# Predicting the curve for a 50 meV phonon

An electron moving through a polar crystal can lose energy by setting off a lattice vibration, a longitudinal optical (LO) phonon. The curves in (a) show how often this happens in a simple model with values roughly like those of gallium arsenide, then with the phonon energy or the electron mass $m$ changed. In (b), each energy is divided by the phonon energy $\hbar\omega_{LO}$ and each rate by a unit $W_0$, and all four sets of points land on one curve.

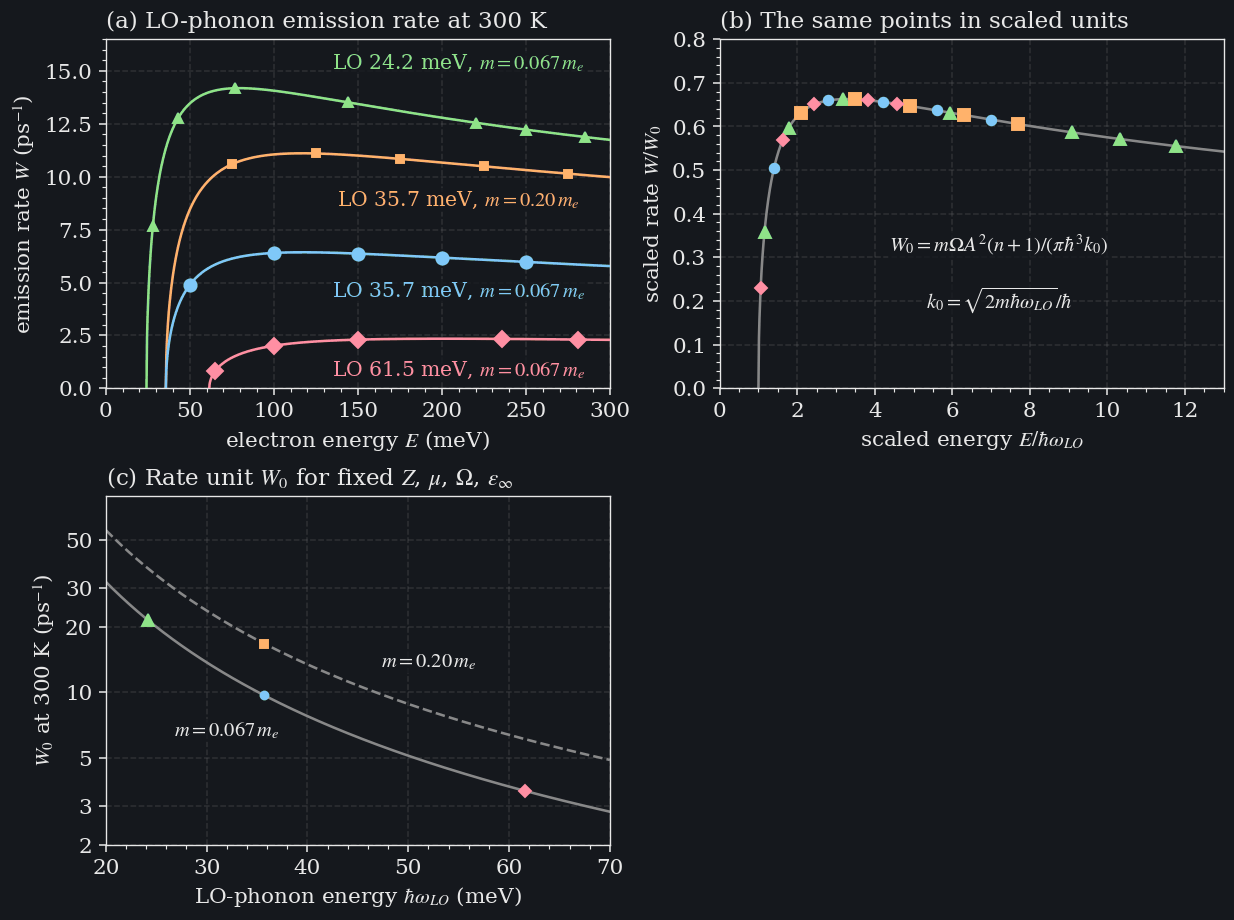

That shared curve lets us draw a case that hasn't been plotted. Keep the blue curve's electron mass and the temperature, but stiffen the crystal's springs until the phonon energy is 50 meV. The ionic charge, masses, cell volume and electronic permittivity stay fixed, as in (c).

**Prediction**

- **Start:** the grey curve in (b) leaves zero at 1, so emission begins at 50 meV. Below that, the electron can't pay for a phonon.
- **Position of the maximum:** the grey curve peaks near 3.3, so the new peak lies near $3.3\times50\approx165$ meV.
- **Height:** read $W_0$ from the solid line in (c) at 50 meV, then multiply by the peak height in (b). The result is about 3.4 ps$^{-1}$, which puts the new curve between blue and pink.

The lower rate has three causes. Stiffer springs make the quantum vibrations smaller, fewer phonons are thermally present to stimulate emission, and the electron's wavevector at threshold, $k_0$, is larger, which lowers $W_0$.

**Now change the mass as well.** At 50 meV, move up to the dashed line, for $m=0.20\,m_e$. The start and the peak position should stay put, because the mass enters only through $W_0$. Since $W_0\propto m/k_0$ and $k_0\propto\sqrt m$, the whole curve grows by $\sqrt{0.20/0.067}\approx1.7$. Its top should then sit a little below that of the blue curve.